Dear colleague,

the resonance frequency of your silicon spiral fluctuates because the temperature of its core fluctuates, even when the chip sits on a perfect heat sink. The rms jitter is
\begin{equation}
\sigma_\nu=\frac{\nu}{n_g}\left|\frac{\partial n_{\rm eff}}{\partial T}\right|
\sqrt{\frac{k_BT^2}{\rho cV}},\qquad
\frac1V=\int q^2\,dV .
\label{result}
\end{equation}
Here $\nu$ is the optical frequency, $n_g$ the group index, $n_{\rm eff}$ the effective index, $T$ the mean absolute temperature, $\rho$ the density of the core and $c$ its specific heat per mass at constant volume. The weight $q(\mathbf r)$ says how strongly each point of the core counts in the resonance frequency, with $\int q\,dV=1$. I derive the result twice: first by counting energy fluctuations in small cells, then from the flow of heat and the fluctuation--dissipation theorem.

\section*{From temperature to frequency}

Both derivations start from the same optical relation. Let $\theta(\mathbf r,t)$ be the local deviation from $T$. By $\nu(t)$ I mean the resonance frequency that belongs to the index profile frozen at time $t$. The premises are these:
\begin{itemize}
\item the resonator is lossless and its dimensions are fixed;
\item the permittivity of the core shifts in proportion to $\theta$, with one scalar coefficient throughout the core, and that of the cladding does not shift;
\item the light circulates in one direction, and coupling to the opposite direction is left out;
\item the light deposits no heat.
\end{itemize}
First-order perturbation theory for Maxwell's equations then gives a frequency shift that is linear in the permittivity change and weighted by the squared field:
\begin{equation}
\delta\nu=-K\int_{\rm core}\theta\,|\mathbf E|^2\,dV .
\label{pert}
\end{equation}
The constant $K$ follows from the case of a uniform temperature change $\Theta$. For a closed path of length $L$ and mode number $m$, the resonance condition is
\begin{equation}
\nu\,n_{\rm eff}(\nu,T)\,L=m\,c_0 ,
\end{equation}
where $c_0$ is the speed of light in vacuum. Its right-hand side is constant, so differentiation gives
\begin{equation}
\left(n_{\rm eff}+\nu\frac{\partial n_{\rm eff}}{\partial\nu}\right)\delta\nu
+\nu\frac{\partial n_{\rm eff}}{\partial T}\,\Theta=0 .
\end{equation}
The bracket is the group index $n_g$, and the temperature derivative is taken at fixed optical frequency. Hence
\begin{equation}
\delta\nu=-\frac{\nu}{n_g}\frac{\partial n_{\rm eff}}{\partial T}\,\Theta .
\end{equation}
Equating this with (\ref{pert}) at $\theta=\Theta$ fixes $K$. For an arbitrary temperature profile we obtain
\begin{equation}
\delta\nu=-\frac{\nu}{n_g}\frac{\partial n_{\rm eff}}{\partial T}\,X,
\qquad X=\int q\,\theta\,dV,
\label{map}
\end{equation}
\begin{equation}
q=\frac{|\mathbf E|^2}{\int_{\rm core}|\mathbf E|^2dV}\ \text{in the core},
\qquad q=0\ \text{outside}.
\end{equation}
The quantity $X$ is the temperature deviation as the light averages it. What remains is to find $\langle X^2\rangle$. I write $C(\mathbf r)$ for the heat capacity per volume at constant volume. It equals $\rho c$ in the core and may have another value in the cladding.

\section*{First derivation: energy in small cells}

Divide the solid into cells of volume $v$, none of which straddles a core wall. Each cell is small enough for $q$ and $C$ to be nearly constant inside it, and large enough for the energy of the solid to be the sum of the cell energies $E_i$. The solid exchanges energy with a sink at temperature $T$, so its states follow the canonical distribution. With $\beta=1/(k_BT)$ the probability of a state is proportional to
\begin{equation}
e^{-\beta\sum_iE_i}=\prod_i e^{-\beta E_i}.
\end{equation}
The distribution is a product over cells. The energies of different cells are therefore statistically independent, and each cell has its own partition function $Z_i(\beta)=\sum e^{-\beta E_i}$, where the sum runs over the states of that cell.

Differentiating $\ln Z_i$ once gives the mean energy, and differentiating twice gives the variance:
\begin{equation}
\langle E_i\rangle=-\frac{\partial\ln Z_i}{\partial\beta},\qquad
\langle\delta E_i^2\rangle=\frac{\partial^2\ln Z_i}{\partial\beta^2}
=-\frac{\partial\langle E_i\rangle}{\partial\beta}.
\end{equation}
Since $d\beta=-dT/(k_BT^2)$ and $\partial\langle E_i\rangle/\partial T=C_iv$, this becomes
\begin{equation}
\langle\delta E_i^2\rangle=k_BT^2\,C_i\,v .
\label{cell}
\end{equation}

The temperature deviation of a cell is defined by its energy deviation, $\theta_i=\delta E_i/(C_iv)$. From (\ref{cell}) and the independence of the cells,
\begin{equation}
\langle\theta_i\theta_j\rangle=\frac{k_BT^2}{C_iv}\,\delta_{ij}.
\end{equation}
A smaller cell fluctuates more, with a variance that grows as $1/v$. The light adds up many cells, and the cell size drops out of the sum. With $X=\sum_iq_iv\,\theta_i$,
\begin{equation}
\langle X^2\rangle=\sum_i q_i^2v^2\,\frac{k_BT^2}{C_iv}
=k_BT^2\sum_i\frac{q_i^2}{C_i}\,v
\;\longrightarrow\;k_BT^2\int\frac{q^2}{C}\,dV .
\label{varA}
\end{equation}
The weight $q$ vanishes outside the core, where $C$ may differ. Inside the core $C=\rho c$, so
\begin{equation}
\langle X^2\rangle=\frac{k_BT^2}{\rho c}\int q^2dV=\frac{k_BT^2}{\rho cV}.
\end{equation}
Inserting this in the square of (\ref{map}) and taking the root gives (\ref{result}).

\section*{Second derivation: heat flow and dissipation}

This route does not compute the energy variance of a cell. It asks how $X$ responds to a weak force, and reads the noise from the lossy part of that response.

\paragraph{The force.} Add the term $-F(t)X$ to the Hamiltonian. Let $u$ be the energy per volume without this term and $u_0$ its mean, so that $\theta=(u-u_0)/C$. With the force present, the energy per volume is
\begin{equation}
h=u-\frac{Fq}{C}(u-u_0).
\end{equation}
The force thus rescales the Hamiltonian of each cell by the factor $1-Fq/C$, apart from a constant. A cell in local equilibrium has a distribution that depends on its own Hamiltonian alone. Such a distribution stays stationary under the rescaling, so a change of $F$ by itself alters neither $u$ nor the entropy density $s$. The force does alter the temperature that governs heat exchange, which is $\partial h/\partial s$. To first order in $F$ and $\theta$,
\begin{equation}
\frac{\partial h}{\partial s}=\left(1-\frac{Fq}{C}\right)(T+\theta)
\simeq T+\theta-\frac{TFq}{C}.
\end{equation}

\paragraph{The flow.} By Fourier's law heat runs down the gradient of this temperature. With thermal conductivity $\kappa(\mathbf r)$, energy conservation to first order reads
\begin{equation}
C\,\frac{\partial\theta}{\partial t}
=\nabla\cdot\left[\kappa\nabla\left(\theta-\frac{TFq}{C}\right)\right].
\label{flow}
\end{equation}
Part of the outer surface is held at $T$ by the sink and the rest is insulated. The weight $q$ vanishes near the outer surface.

\paragraph{The modes.} Define thermal modes $f_n$ with decay rates $\gamma_n$ by
\begin{equation}
-\nabla\cdot(\kappa\nabla f_n)=\gamma_nCf_n,\qquad
\int Cf_nf_m\,dV=\delta_{nm},
\end{equation}
with $f_n=0$ at the sink and no heat flux through the insulated faces. Multiplying the first relation by $f_n$ and integrating by parts gives $\gamma_n=\int\kappa|\nabla f_n|^2dV$. This is positive, because a constant $f_n$ would have to vanish. The modes form a complete set, so we may expand
\begin{equation}
\theta=\sum_na_nf_n,\qquad \frac qC=\sum_nb_nf_n,\qquad b_n=\int qf_n\,dV .
\end{equation}
Multiply (\ref{flow}) by $f_n$, integrate over the solid and shift both derivatives onto $f_n$. In this weak form $q$ may jump at the core wall. The result is one equation per mode:
\begin{equation}
\dot a_n=-\gamma_n\left(a_n-TFb_n\right).
\end{equation}

\paragraph{The response.} For the time dependence $e^{-i\omega t}$ this gives $a_n=TFb_n\gamma_n/(\gamma_n-i\omega)$. Since $X=\int q\theta\,dV=\sum_na_nb_n$, the susceptibility $\chi=X/F$ is
\begin{equation}
\chi(\omega)=T\sum_nb_n^2\,\frac{\gamma_n}{\gamma_n-i\omega},\qquad
\operatorname{Im}\chi=T\sum_nb_n^2\,\frac{\gamma_n\omega}{\gamma_n^2+\omega^2}.
\end{equation}

\paragraph{The noise.} I use the two-sided spectrum $S_X(\omega)$, normalised so that $\langle X^2\rangle=\int_{-\infty}^{\infty}S_X\,d\omega/2\pi$. The classical fluctuation--dissipation theorem states
\begin{equation}
S_X(\omega)=\frac{2k_BT}{\omega}\operatorname{Im}\chi(\omega)
=k_BT^2\sum_nb_n^2\,\frac{2\gamma_n}{\gamma_n^2+\omega^2}.
\label{spec}
\end{equation}
Each Lorentzian $2\gamma_n/(\gamma_n^2+\omega^2)$ integrates to 1 over $d\omega/2\pi$, whatever its decay rate. The decay rates therefore drop out of the total variance:
\begin{equation}
\langle X^2\rangle=k_BT^2\sum_nb_n^2 .
\end{equation}
Completeness and the weighted orthogonality of the modes turn the sum into an integral,
\begin{equation}
\sum_nb_n^2=\int C\left(\frac qC\right)^2dV=\int\frac{q^2}{C}\,dV
=\frac1{\rho cV}.
\end{equation}
Together with (\ref{map}) this is again (\ref{result}).

\section*{What each route assumes}

\paragraph{Both routes} use the optical premises listed at the start, a uniform $\rho c$ in the core, and thermal equilibrium at the mean temperature $T$. Equilibrium enters the first route through the canonical distribution and the second through the fluctuation--dissipation theorem. Both also need cells whose energies add and across which $q$ varies little.

\paragraph{The first route} assumes nothing about how heat moves. It needs no conductivity, no Fourier's law and no decay rates. The states in $Z_i$ may be quantum states, because the step to (\ref{cell}) uses nothing but derivatives of $\ln Z_i$. In return it yields the variance at one instant and says nothing about how fast the frequency wanders.

\paragraph{The second route} assumes local equilibrium within each cell, Fourier's law for every mode in the sum, a temperature that is continuous across the core wall, and a response linear in the force. It also assumes the classical limit $\hbar|\omega|\ll k_BT$ at the frequencies that carry the variance. In return it yields the spectrum (\ref{spec}), which you need as soon as your readout has a finite bandwidth.

Suppose the readout is a single-pole low-pass filter with time constant $\tau$. It multiplies the spectrum by $1/(1+\omega^2\tau^2)$, and the integral for each mode becomes
\begin{equation}
\int_{-\infty}^{\infty}\frac{d\omega}{2\pi}\,
\frac{2\gamma_n}{\gamma_n^2+\omega^2}\,\frac1{1+\omega^2\tau^2}
=\frac1{1+\gamma_n\tau}.
\end{equation}
The filtered jitter is then
\begin{equation}
\sigma_\nu(\tau)=\frac{\nu}{n_g}\left|\frac{\partial n_{\rm eff}}{\partial T}\right|
\sqrt{k_BT^2\sum_n\frac{b_n^2}{1+\gamma_n\tau}} .
\end{equation}
Every term is smaller than its unfiltered counterpart when $b_n\neq0$, so a filtered reading lies below (\ref{result}). As $\tau\to0$ it rises to the full value.

\section*{Numbers for a model spiral}

Take a core of width $w=$ 500\,nm, height $d=$ 220\,nm and path length $L=$ 5\,cm, at $T=$ 300\,K and a vacuum wavelength of 1550\,nm. The cross-section and the mode are the same all along the path, and curvature is left out of the volume element. I assume the transverse profile
\begin{equation}
q=\frac{4}{wdL}\cos^2\!\frac{\pi x}{w}\,\cos^2\!\frac{\pi y}{d},\qquad
|x|\le\frac w2,\quad |y|\le\frac d2 .
\end{equation}
The mean of $\cos^2$ across the core is $1/2$ in each direction, so $q$ integrates to 1. The mean of $\cos^4$ is $3/8$ in each direction, so
\begin{equation}
\frac1V=\frac{16}{wdL}\left(\frac38\right)^2=\frac{9}{4wdL},\qquad
V=\frac49\,wdL .
\end{equation}
The effective volume is smaller than the core volume because the light favours the centre. For the dimensions above it is 2444\,$\mu$m$^3$.

The remaining parameters are assumed: density 2300\,kg\,m$^{-3}$, specific heat 700\,J\,kg$^{-1}$\,K$^{-1}$, group index 4, and $\partial n_{\rm eff}/\partial T=$ 2 × 10⁻⁴\,K$^{-1}$. The results below belong to this model. They follow in three steps:
\begin{itemize}
\item the rms value of the averaged temperature $X$ is 17.8\,$\mu$K;
\item a uniform warming shifts the resonance by 9.67\,GHz\,K$^{-1}$ in magnitude;
\item the product of the two is the rms jitter, $\sigma_\nu=$ 172\,kHz.
\end{itemize}

At fixed cross-section $V$ is proportional to $L$, so $\sigma_\nu\propto L^{-1/2}$: a path four times as long halves the jitter. Solving (\ref{result}) for the length that gives a chosen jitter $\sigma_*$,
\begin{equation}
L_*=\frac{9}{4wd}\,\frac{k_BT^2}{\rho c}
\left(\frac{\nu}{n_g\sigma_*}\frac{\partial n_{\rm eff}}{\partial T}\right)^2 .
\end{equation}
For $\sigma_*=$ 100\,kHz the model spiral needs a path of 14.8\,cm.

The jitter falls steeply while the path is short and ever more slowly as it grows, as the plot of the unfiltered $\sigma_\nu$ against $L$ shows. The core cross-section is held at 500\,nm by 220\,nm and the temperature at 300\,K, with the other parameters of the model spiral also unchanged. The curve reaches the chosen jitter $\sigma_*$ at $L_*$, and any longer path stays below it.

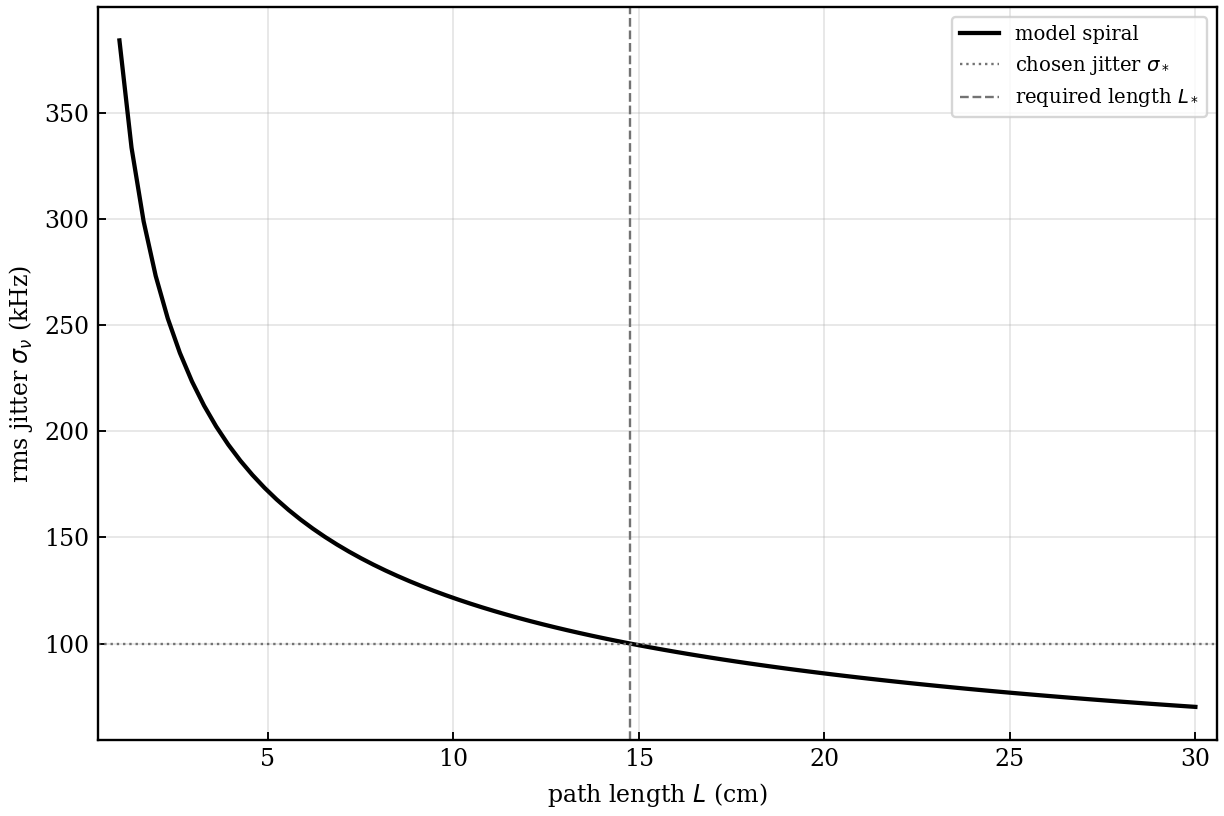

